# Office hours: the fast attachment instability at constant current

**Student:** I'm told that attachment can make an electronegative discharge unstable. But attachment removes electrons. How can a loss process make anything grow?

**Lecturer:** Through the field. Let the current be fixed and let the electron density dip somewhere. The field there must rise to carry the same current. If attachment rises steeply enough with field, the dip loses still more electrons. We need to find out how steep "enough" is.

**Student:** Then ionization rises in the dip as well, and fills it.

**Lecturer:** Yes, so the two compete. Here are the premises.

1. The current flows along $x$, and all quantities vary along $x$ alone. The field $E>0$ points along $x$, and $e>0$ is the elementary charge.
2. Electrons drift with constant mobility $\mu$, so their flux is $\Gamma_e=-\mu n_eE$. Ions are immobile. The current density is $J=-e\Gamma_e=e\mu n_eE$, and the external circuit holds it constant.
3. The plasma is quasi-neutral, $n_+=n_e+n_-$, and displacement current and electron diffusion are dropped. We'll derive the conditions for this below.
4. The ionization and attachment frequencies $\nu_i(E)$ and $\nu_a(E)$, both positive, follow the local, instantaneous field. The gas density is uniform and constant.
5. Negative ions lose their electron with a constant frequency $\nu_d$, and recombine with positive ions with a constant coefficient $k_r$.

The field dependence enters through the logarithmic slopes at the steady field,
$$h_j=\frac{d\ln\nu_j}{d\ln E},\qquad j=i,a.$$

## The steady state

**Student:** Write the balances, please.

**Lecturer:** For constant $J$, $\partial\Gamma_e/\partial x=-(1/e)\,\partial J/\partial x=0$. Electron continuity therefore has no flux term:
$$\frac{\partial n_e}{\partial t}=(\nu_i-\nu_a)n_e+\nu_dn_- .$$
For the immobile ions,
$$\frac{\partial n_-}{\partial t}=\nu_an_e-\nu_dn_--k_rn_+n_-,\qquad
\frac{\partial n_+}{\partial t}=\nu_in_e-k_rn_+n_- .$$
Subtract the first two equations from the third. The right-hand sides cancel, so $n_+-n_--n_e$ stays zero once it is zero. The balances agree with quasi-neutrality.

**Student:** Why carry recombination? Detachment returns what attachment takes.

**Lecturer:** If it returned everything, we would have $\nu_an_e=\nu_dn_-$, and the steady electron balance would then demand $\nu_i=0$. With ionization present, some negative ions must disappear by another route. Let $\alpha=n_-/n_e$ in the steady state. Setting the time derivatives to zero gives
$$\nu_d\alpha=\nu_a-\nu_i,\qquad k_rn_+n_-=\nu_in_e .$$
Detachment closes the electron balance, and recombination closes the positive-ion balance. Since $\nu_d\alpha>0$, this steady state has $\nu_a>\nu_i$.

## The electron perturbation

**Student:** Now disturb it.

**Lecturer:** Let
$$y=\frac{\delta n_e}{n_e},\qquad z=\frac{\delta n_-}{n_-},$$
where the denominators are steady values. Constant $J$ and constant $\mu$ mean that the product $n_eE$ is fixed. To first order,
$$\frac{\delta E}{E}=-y .$$
The definition of $h_j$ gives $\delta\nu_j/\nu_j=h_j\,\delta E/E=-h_jy$. So each rate per unit volume changes by
$$\delta(\nu_jn_e)=\nu_jn_e\left(y-h_jy\right)=-\nu_jn_e(h_j-1)\,y .$$

**Student:** I expected $h_j$ there, not $h_j-1$.

**Lecturer:** Look at the dip again. Each electron has an attachment frequency that has risen by the factor $h_a$ times the relative field change. But fewer electrons are left to attach, which costs one power of $E$. At fixed current $n_e\propto1/E$, so locally $\nu_jn_e\propto E^{h_j-1}$. If $h_a=1$, the volume rate of attachment doesn't change to first order.

Put both changes into the electron balance and divide by $n_e$:
$$\frac{\partial y}{\partial t}=\big[\nu_a(h_a-1)-\nu_i(h_i-1)\big]y+\nu_d\alpha\,z .$$
Name the bracket
$$s=\nu_a(h_a-1)-\nu_i(h_i-1),$$
and use the steady balance $\nu_d\alpha=\nu_a-\nu_i$:
$$\frac{\partial y}{\partial t}=s\,y+(\nu_a-\nu_i)\,z .$$
If the negative ions are frozen, $z=0$, then $y\propto e^{st}$.

## What "frozen" can mean

**Student:** Here I object. Every attachment makes a negative ion. You can't change $n_e$ by attachment and keep $n_-$ fixed.

**Lecturer:** Correct. The absolute change $\delta n_-$ is not zero. What has to vanish is the relative change $z$, because $z$ sets the relative change of the detachment source. Let's derive when it does.

Quasi-neutrality gives $\delta n_+=n_ey+n_-z$. Then
$$\delta(k_rn_+n_-)=k_rn_-(n_ey+n_-z)+k_rn_+n_-z .$$
Replace $k_rn_-$ by $\nu_in_e/n_+=\nu_i/(1+\alpha)$ and $k_rn_+n_-$ by $\nu_in_e$:
$$\delta(k_rn_+n_-)=\nu_in_e\left[\frac{y}{1+\alpha}+\left(1+\frac{\alpha}{1+\alpha}\right)z\right].$$
The attachment source changes by $-\nu_an_e(h_a-1)y$, and the detachment loss by $\nu_dn_-z=(\nu_a-\nu_i)n_ez$. Collect the terms and divide by $n_-=\alpha n_e$:
$$\frac{\partial z}{\partial t}=-\frac{P}{\alpha}\,y-\frac{Q}{\alpha}\,z,$$
$$P=\nu_a(h_a-1)+\frac{\nu_i}{1+\alpha},\qquad Q=\nu_a+\frac{\alpha\,\nu_i}{1+\alpha}.$$

**Student:** So the factor $1/\alpha$ is the whole point?

**Lecturer:** Yes. The same number of converted particles is a small fraction of a large negative-ion population. To see the effect on the growth rate, put $y,z\propto e^{\lambda t}$. A nonzero solution requires
$$(s-\lambda)\left(-\frac{Q}{\alpha}-\lambda\right)+(\nu_a-\nu_i)\frac{P}{\alpha}=0,$$
or
$$\lambda^2-\left(s-\frac{Q}{\alpha}\right)\lambda+\frac{(\nu_a-\nu_i)P-sQ}{\alpha}=0 .$$
Let $\alpha\to\infty$ with $\nu_a,\nu_i,h_a,h_i$ fixed. Then $P$ and $Q$ stay finite, and the equation becomes
$$\lambda(\lambda-s)=0 .$$
The roots of a quadratic with unit leading coefficient depend continuously on the other coefficients. One root therefore tends to $s$ and the other to zero. The first is the fast mode, and its growth rate is the frozen-ion result.

**Student:** And if $s<0$, is the discharge stable?

**Lecturer:** The fast mode decays. The limit does not fix the sign of the root that tends to zero, so it says nothing about the slow mode. Our criterion concerns the fast one.

## The criterion

**Lecturer:** The fast mode grows when $s>0$. Divide by $\nu_a$ and solve for the attachment slope:
$$h_a>h_c,\qquad h_c=1+\frac{\nu_i}{\nu_a}(h_i-1).$$

**Student:** So attachment has to rise faster than linearly with field?

**Lecturer:** If $h_i>1$, yes, because then $h_c>1$. And $h_a>1$ alone is not sufficient, since $h_a$ must exceed $h_c$.

**Student:** What if ionization hardly depends on the field?

**Lecturer:** Write the threshold as
$$h_c=\left(1-\frac{\nu_i}{\nu_a}\right)+\frac{\nu_i}{\nu_a}h_i .$$
The steady state has $\nu_a>\nu_i$, so the first term is positive. For every $h_i\ge0$ we get $h_c>0$. Within these premises, growth then requires an attachment frequency that rises with field.

## Displacement current and diffusion

**Student:** You still owe me the third premise. A field that varies along $x$ needs space charge.

**Lecturer:** It does. Keep the displacement current and hold the total current fixed:
$$e\mu n_eE+\varepsilon_0\frac{\partial E}{\partial t}=\text{constant}.$$
For a perturbation $\propto e^{ikx+\lambda t}$, linearize and divide by $e\mu n_eE$:
$$(1+\lambda\tau)\frac{\delta E}{E}=-y,\qquad \tau=\frac{\varepsilon_0}{e\mu n_e}.$$
We recover $\delta E/E=-y$ when $|\lambda|\tau\ll1$.

There is a second effect. The electron flux now has the perturbation $\delta\Gamma_e=(\varepsilon_0/e)\,\partial\delta E/\partial t$. Its divergence, divided by $n_e$, has magnitude
$$k\ell\,|\lambda|\left|\frac{\delta E}{E}\right|,\qquad \ell=\frac{\varepsilon_0E}{en_e}.$$
Compared with $|\partial y/\partial t|=|\lambda||y|$, and with $|\delta E/E|\approx|y|$ from the first condition, it can be dropped when $k\ell\ll1$.

**Student:** And diffusion?

**Lecturer:** With diffusion coefficient $D$, the current gains the term $eD\,\partial n_e/\partial x$. Its perturbation has magnitude $eDkn_e|y|$. The drift term that comes from the density perturbation has magnitude $e\mu En_e|y|$. Their ratio is $kD/(\mu E)$, which must also be small. The result therefore belongs to long wavelengths.

## Numbers for a model CF$_4$ discharge

**Student:** Show me that all these conditions can hold together.

**Lecturer:** Take a model CF$_4$ discharge at 0.5 Torr and a gas temperature of 300 K, with a steady longitudinal field of 6 V/cm. The ideal-gas law gives the gas density $N=p/(k_BT)$, which is 1.61 × 10¹⁶ cm$^{-3}$. For the frequencies I assume
$$\nu_j=NA_j\,e^{-B_j/E},\qquad\text{so that}\qquad h_j=\frac{B_j}{E}.$$
The slope follows from $\ln\nu_j=\ln(NA_j)-B_j/E$, up to the fixed unit of frequency, and $d/d\ln E=E\,d/dE$. All coefficients are assumed, so the results are the model's:

| Process | Assumed $A_j$ (cm³/s) | Assumed $B_j$ (V/cm) | $h_j$ | $\nu_j$ (s⁻¹) |
|---|---|---|---|---|
| attachment | 2.5 × 10⁻¹⁰ | 15 | 2.50 | 3.30 × 10⁵ |
| ionization | 6 × 10⁻¹⁰ | 30 | 5 | 6.51 × 10⁴ |

**Student:** Ionization has the steeper slope. It should win.

**Lecturer:** It has the smaller frequency, and the criterion weighs slope and frequency together. The threshold slope is $h_c=$ 1.79, and the attachment slope exceeds it. Now insert the table into the formula:
$$s=\nu_a(h_a-1)-\nu_i(h_i-1).$$
The attachment term is 4.95 × 10⁵ s$^{-1}$, and the ionization term to be subtracted is 2.60 × 10⁵ s$^{-1}$. The result is $s=$ 2.35 × 10⁵ s$^{-1}$, a growth time $1/s$ of 4.25 µs.

**Student:** That is for infinite $\alpha$. Give me a finite one.

**Lecturer:** Assume $\alpha=$ 30 and an electron density of 10⁹ cm$^{-3}$. The steady balances then require $\nu_d=$ 8840 s$^{-1}$ and $k_r=$ 7.00 × 10⁻⁸ cm³/s. The larger root of the quadratic is 2.16 × 10⁵ s$^{-1}$. It lies below $s$ by 8.2 percent of $s$, so the fast mode still grows.

For the remaining conditions, assume an electron mobility of 2 × 10⁶ cm²/(V s), a ratio $D/\mu$ of 3 V and a wavelength $2\pi/k$ of 50 cm. With $\lambda=s$ in the first ratio,

| Condition | Value |
|---|---|
| $s\tau\ll1$ | 6.5 × 10⁻⁵ |
| $k\ell\ll1$ | 4.2 × 10⁻⁴ |
| $kD/(\mu E)\ll1$ | 0.063 |

All three ratios are below one tenth.

**Student:** So at a higher field, where attachment is stronger still, it must be more unstable.

**Lecturer:** Test it at 9 V/cm. There $\nu_a$ is larger and still exceeds $\nu_i$, so the steady state remains possible. The attachment slope is 1.67, which is above one. Yet the threshold slope is now 2.06, and the formula gives $s=$ −2.97 × 10⁵ s$^{-1}$. The fast mode decays. Between the two fields, $s$ passes through zero at 7.57 V/cm.

At which fields does the attachment term outweigh the ionization term? The plot shows both terms of $s$ against the steady field, with the gas held at 0.5 Torr and 300 K. To the left of the crossing the attachment term is larger and, for large $\alpha$, the fast mode grows; to the right the ionization term has overtaken it and the mode decays.

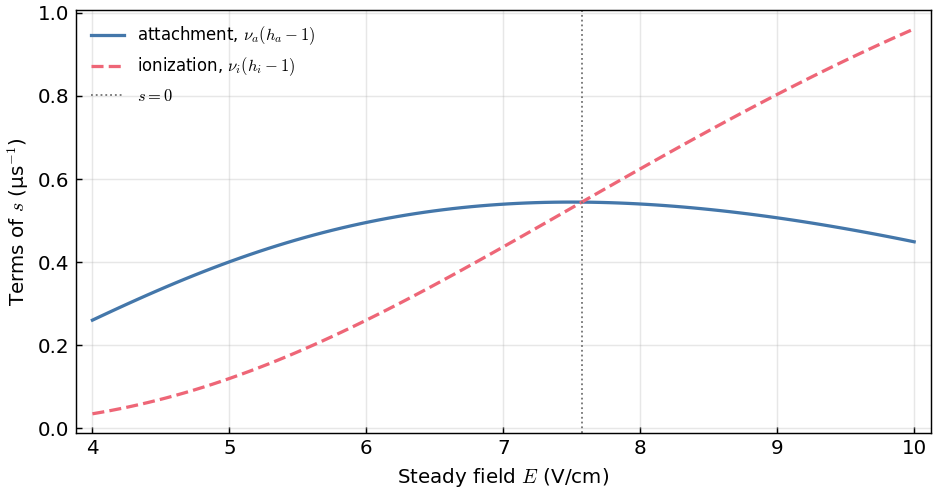

**Student:** Then rising attachment isn't the criterion by itself.

**Lecturer:** No. At constant current, with $\alpha$ large, the fast mode grows when
$$\boxed{\nu_a(h_a-1)>\nu_i(h_i-1)} .$$